\section{Dispersion and line shape of the 2D band of graphene}

\subsection{Premises and conventions}

The 2D band is the Stokes line in which one absorbed photon yields one scattered photon and two phonons of opposite wave vector near the zone corners. All frequencies are angular frequencies. The laser frequency is $\omega_L$, the Raman shift is $\Omega$, and light enters and leaves along the surface normal, so the photons carry no in-plane wave vector. The derivation rests on the following premises.

\begin{enumerate}
\item Electrons and holes lie on symmetric, isotropic cones. An electron or a hole with wave vector $\mathbf k$, measured from its own corner $K$ or $K'$, has energy $\hbar v k$ with $k=|\mathbf k|$ and $v\equiv v_F$. Near $K$ the Hamiltonian is $\hbar v\,\boldsymbol\sigma\cdot\mathbf k$, and the cone at $K'$ is its time-reversed partner.
\item One phonon branch takes part. Its frequency $\omega(q)$ depends on the distance $q$ from the zone corner, and its slope $v_{ph}=d\omega/dq$ is positive and constant across the line. No phonons are present initially.
\item The population of a carrier state decays at the rate $2\gamma$, so its amplitude decays as $e^{-\gamma t}$. The same $\gamma$ holds for electrons and holes in all intermediate states.
\item The squared matrix element for a carrier to change valley by emitting a phonon is $\hbar^2G^2f(\theta)/S$ in a sample of area $S$. Here $\theta$ is the angle between the old and new $\mathbf k$, and $f(\pi)=1$.
\item The states that take part are not Pauli blocked. For electron doping this requires $\hbar\omega_L/2-\hbar\omega>E_F$, with a margin large compared with $\hbar\gamma$.
\item The broadening obeys $2\gamma\ll vq-\omega$, and the result is taken to leading order in this ratio. Matrix elements and photon factors are constant over the resonance.
\end{enumerate}

\subsection{The scattering amplitude}

The photon lifts an electron from the valence to the conduction band at $\mathbf k$. The electron emits a phonon and goes to $\mathbf k'=\mathbf k-\mathbf q$ in the other valley. The hole makes the same change of wave vector and emits the phonon of opposite wave vector. The pair then recombines at $\mathbf k'$. The successive pair energies are $2\hbar vk$, $\hbar v(k+k')$ and $2\hbar vk'$.

A pair amplitude decays as $e^{-2\gamma t}$, since each carrier contributes $e^{-\gamma t}$. For a detuning $x$ its propagation gives
\begin{equation}
-i\int_0^\infty dt\,e^{ixt-2\gamma t}=\frac{1}{x+2i\gamma}.
\end{equation}
The three intermediate states therefore contribute the denominators
\begin{align}
A&=\omega_L-2vk+2i\gamma,\\
D&=\omega_L-\omega-v(k+k')+2i\gamma,\\
B&=\omega_L-2\omega-2vk'+2i\gamma,
\end{align}
and the amplitude for a phonon pair $(\mathbf q,-\mathbf q)$ is
\begin{equation}
M(\mathbf q)=\int\frac{d^2k}{(2\pi)^2}\,\frac{F}{A\,D\,B}.
\label{eq:M}
\end{equation}
The factor $F$ collects two light vertices and two phonon vertices. The electron may emit first or the hole may emit first. The two emission operators act on different bands and commute, and $D$ is the same in both orders, so the two amplitudes are equal and add. The process that starts in the other valley is the inversion image of this one and adds an equal amplitude. These multiplicities are included in $F$.

If one carrier emits both phonons, the pair is created and recombines at the same $\mathbf k$. The first and last detunings then differ by $2\omega$ and cannot both vanish. Such terms are omitted, as are those in which a photon or phonon is emitted before the laser photon is absorbed.

\subsection{Reduction to backscattering}

At fixed $\mathbf q$, introduce
\begin{equation}
s=k+k',\qquad u=k-k'.
\end{equation}
The triangle inequality gives $s\ge q$ and $|u|\le q$. These are elliptic coordinates with foci at $\mathbf k=0$ and $\mathbf k=\mathbf q$. Set $s=q\cosh\mu$ and $u=q\cos\nu$. The Cartesian components of $\mathbf k-\mathbf q/2$ along and across $\mathbf q$ are $(q/2)\cosh\mu\cos\nu$ and $(q/2)\sinh\mu\sin\nu$, and their Jacobian gives
\begin{equation}
d^2k=\frac{q^2}{4}\left(\cosh^2\mu-\cos^2\nu\right)d\mu\,d\nu=\frac{s^2-u^2}{4}\,d\mu\,d\nu .
\end{equation}
Each pair $(s,u)$ occurs twice, once on either side of $\mathbf q$. With $ds=\sqrt{s^2-q^2}\,d\mu$ and $|du|=\sqrt{q^2-u^2}\,|d\nu|$, the sum of both sides has the measure
\begin{equation}
d^2k\;\to\;\frac{s^2-u^2}{2\sqrt{s^2-q^2}\,\sqrt{q^2-u^2}}\,ds\,du .
\label{eq:measure}
\end{equation}

Since $2k=s+u$ and $2k'=s-u$, the outer denominators are $A=D+\omega-vu$ and $B=D-\omega+vu$. Hence
\begin{equation}
AB=D^2-(vu-\omega)^2,\qquad D=\omega_L-\omega-vs+2i\gamma .
\label{eq:AB}
\end{equation}
The variable $u$ enters through $AB$, and near resonance its integral is concentrated around $u_0=\omega/v$, inside the interval $|u|<q$. The smooth factors are evaluated there and the limits are extended to infinity. Put $x=vu-\omega$. Since $\operatorname{Im}D>0$, closing the contour in the upper half-plane encloses the pole $x=D$, whose residue is $-1/(2D)$:
\begin{equation}
\int_{-\infty}^{\infty}\frac{du}{D^2-(vu-\omega)^2}
=\frac{1}{v}\int_{-\infty}^{\infty}\frac{dx}{D^2-x^2}=-\frac{i\pi}{vD}.
\label{eq:u}
\end{equation}

The remaining integrand contains $D^{-2}$ and the edge factor $(s^2-q^2)^{-1/2}$. Put $s=q+\sigma$ and define
\begin{equation}
Z=\Delta+2i\gamma,\qquad \Delta(q)=\omega_L-\omega(q)-vq ,
\end{equation}
so that $D=Z-v\sigma$. Near the edge $s^2-q^2\simeq2q\sigma$. For $w$ off the negative real axis, the substitution $\sigma=y^2$ gives
\begin{equation}
\int_0^\infty\frac{d\sigma}{\sqrt\sigma\,(\sigma+w)^2}
=-\frac{d}{dw}\int_{-\infty}^{\infty}\frac{dy}{y^2+w}
=-\frac{d}{dw}\frac{\pi}{\sqrt w}=\frac{\pi}{2w^{3/2}} .
\end{equation}
With $w=-Z/v$ this becomes
\begin{equation}
\int_0^\infty\frac{d\sigma}{\sqrt{2q\sigma}\,(Z-v\sigma)^2}
=\frac{\pi}{2\sqrt{2qv}}\,(-Z)^{-3/2}.
\label{eq:s}
\end{equation}
At $s=q$ and $u=u_0$ the smooth part of the measure \eqref{eq:measure} is $\sqrt{q^2-u_0^2}/2$. Let $F_0$ be the value of $F$ at this point. Combining the factors gives
\begin{equation}
|M(\mathbf q)|^2=\frac{|F_0|^2\,(q^2-u_0^2)}{512\,q\,v^3}\,
\frac{1}{\left(\Delta^2+4\gamma^2\right)^{3/2}} .
\label{eq:M2}
\end{equation}

The edge $s=q$ is the case of equality in the triangle inequality. There $\mathbf k$ is parallel to $\mathbf q$ and $\mathbf k'$ is antiparallel to it, so both carriers are backscattered. For $q$ below $(\omega_L-\omega)/v$, three vanishing detunings can also be reached at other scattering angles. Equation \eqref{eq:M2} nevertheless decreases as $|\Delta|$ grows on either side of zero. The maximum is thus at backscattering.

The light vertices do not remove this maximum. For linear polarisation along $\mathbf e$, the interband element of $\boldsymbol\sigma\cdot\mathbf e$ has the modulus $|\sin(\varphi_k-\varphi_e)|$, where $\varphi_k$ and $\varphi_e$ are the directions of $\mathbf k$ and $\mathbf e$. At backscattering, with $\varphi$ the angle from the incident polarisation to $\mathbf q$ and $\alpha$ the angle to the analyser, $|F_0|^2\propto G^4\sin^2\varphi\,\sin^2(\varphi-\alpha)$. Averaging over the direction of $\mathbf q$ gives
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}d\varphi\,\sin^2\varphi\,\sin^2(\varphi-\alpha)=\frac{2+\cos2\alpha}{8}>0 .
\end{equation}

\subsection{Dispersion}

The maximum lies at $\Delta(q_0)=0$, that is
\begin{equation}
q_0=\frac{\omega_L-\omega(q_0)}{v}=\frac{E_L-\hbar\omega(q_0)}{\hbar v_F},\qquad
\Omega_0=2\omega(q_0),
\label{eq:q0}
\end{equation}
with $E_L=\hbar\omega_L$. Differentiating $vq_0+\omega(q_0)=\omega_L$ gives $dq_0/d\omega_L=1/(v+v_{ph})$, and therefore
\begin{equation}
\frac{d\Omega_0}{d\omega_L}=\frac{2v_{ph}}{v_F+v_{ph}}\simeq\frac{2v_{ph}}{v_F}
\qquad(v_{ph}\ll v_F).
\label{eq:slope}
\end{equation}

\subsection{Line shape and width}

Summing over final phonon pairs gives
\begin{equation}
I(\Omega)\propto\int d^2q\,|M(\mathbf q)|^2\,\delta\bigl(\Omega-2\omega(q)\bigr).
\end{equation}
The delta function sets $\Omega-\Omega_0=2v_{ph}(q-q_0)$. Along the line,
\begin{equation}
\Delta=-(v+v_{ph})(q-q_0)=-\frac{v+v_{ph}}{2v_{ph}}\,(\Omega-\Omega_0).
\end{equation}
Inserting this in \eqref{eq:M2} yields
\begin{equation}
I(\Omega)\propto\frac{1}{\left[(\Omega-\Omega_0)^2+\Gamma^2\right]^{3/2}},\qquad
\Gamma=\frac{4\gamma v_{ph}}{v_F+v_{ph}} .
\label{eq:profile}
\end{equation}
Half of the maximum is reached when $(\Omega-\Omega_0)^2+\Gamma^2=2^{2/3}\Gamma^2$. The full width at half maximum is
\begin{equation}
\mathrm{FWHM}=2\Gamma\sqrt{2^{2/3}-1}
=8\sqrt{2^{2/3}-1}\;\frac{\gamma v_{ph}}{v_F+v_{ph}}
\simeq8\sqrt{2^{2/3}-1}\;\frac{\gamma v_{ph}}{v_F},
\label{eq:fwhm}
\end{equation}
where the last form again uses $v_{ph}\ll v_F$.

\subsection{Area}

Integration over $\Omega$ removes the delta function. With $\int_{-\infty}^{\infty}dx\,(x^2+a^2)^{-3/2}=2/a^2$ and $a=2\gamma$,
\begin{equation}
\int dq\,\frac{1}{\left[(v+v_{ph})^2(q-q_0)^2+4\gamma^2\right]^{3/2}}
=\frac{1}{2(v+v_{ph})\gamma^2}.
\end{equation}
Since $|F_0|^2\propto G^4$, the area is proportional to $G^4/\gamma^2$ at fixed $\omega_L$, $v$ and phonon dispersion.

Let $2\gamma_K$ be the part of the carrier scattering rate that comes from emission of the corner phonons. Fermi's golden rule for a carrier at $k_1=\omega_L/(2v)$ gives
\begin{equation}
2\gamma_K=2\pi G^2\int\frac{d^2k'}{(2\pi)^2}\,f(\theta)\,
\delta\bigl(vk_1-vk'-\omega(|\mathbf k_1-\mathbf k'|)\bigr).
\end{equation}
The integral contains neither $G$ nor $\gamma$, so $G^2\propto\gamma_K$. Hence
\begin{equation}
\int I(\Omega)\,d\Omega\;\propto\;\left(\frac{\gamma_K}{\gamma}\right)^2 .
\label{eq:area}
\end{equation}
An additional decay channel broadens the line in proportion to $\gamma$ and lowers its area as $\gamma^{-2}$ when $\gamma_K$ is unchanged.

\subsection{Illustration: gated graphene}

Consider a model graphene sheet gated to $E_F=0.3$ eV on the electron side and excited at $E_L=2.4$ eV. The assumed cone parameter is $\hbar v_F=0.65$ eV\,nm. The phonon dispersion is assumed to be $\hbar\omega(q)=E_1+\hbar v_{ph}q$, with assumed values $E_1=0.15$ eV and $v_{ph}/v_F=0.006$. The assumed contributions to $\hbar\gamma$ are 15 meV from the corner phonons, 10 meV from other phonons, and 20 meV from carrier--carrier scattering at this gate setting. The last contribution is assumed to vanish at neutrality, and the other parameters are assumed not to depend on the gate.

For this linear dispersion, \eqref{eq:q0} gives
\begin{equation}
q_0=\frac{E_L-E_1}{\hbar v_F\,(1+v_{ph}/v_F)} .
\end{equation}
Its value is 3.44 nm$^{-1}$, the phonon energy is 163 meV, and the Raman shift is 2636 cm$^{-1}$ after division of the energy by $hc$. The line moves by 96.2 cm$^{-1}$ per eV of laser photon energy, from \eqref{eq:slope}.

After emission the electron lies 1.04 eV above the Dirac point, which exceeds $E_F$ by more than ten times $\hbar\gamma$. The ratio $2\gamma/(vq_0-\omega)$ is 0.0434, so the premises on blocking and broadening are met.

The total $\hbar\gamma$ is 45.0 meV, and \eqref{eq:fwhm} with the full denominator $v_F+v_{ph}$ gives a width of 13.3 cm$^{-1}$. At neutrality $\hbar\gamma$ is 25.0 meV and the width is 7.37 cm$^{-1}$. By \eqref{eq:area}, the area at the stated Fermi energy is 0.309 of its neutral value. In this model the gate therefore broadens the 2D line and weakens it, while its position is unchanged.

How does the gate change the shape and height of the 2D line? The figure shows the profile \eqref{eq:profile}, with relative heights from \eqref{eq:M2}, at neutrality ($\hbar\gamma=25.0$ meV) and at $E_F=0.3$ eV ($\hbar\gamma=45.0$ meV), for $E_L=2.4$ eV and the other parameters as above. Both curves peak at the same Raman shift, but the gated line is broader and its maximum is only 0.17 of the neutral one.

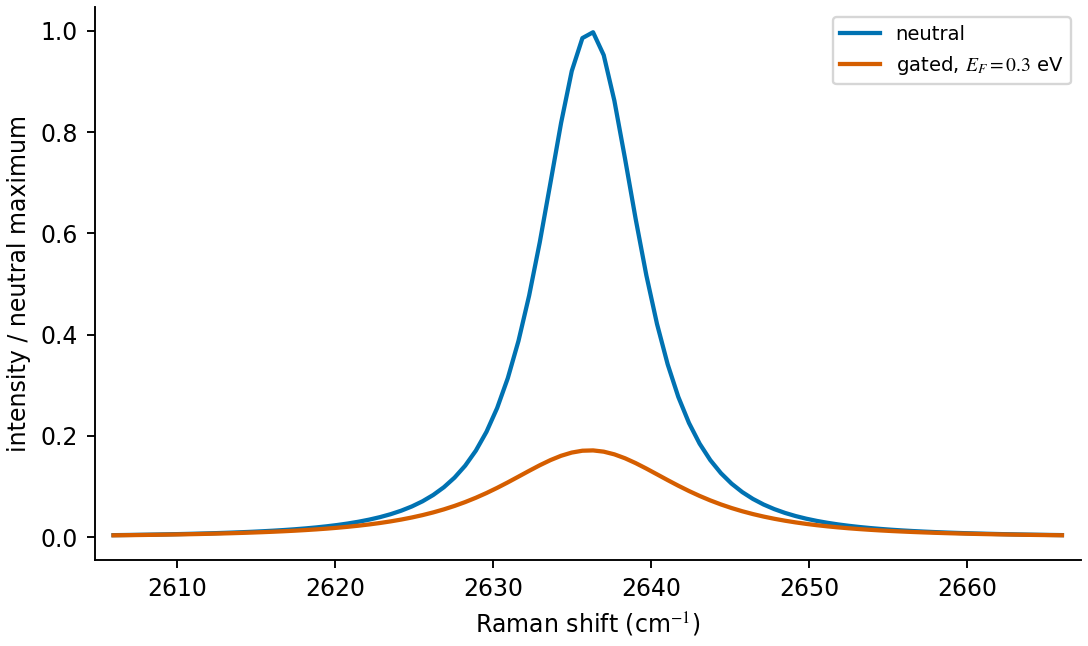

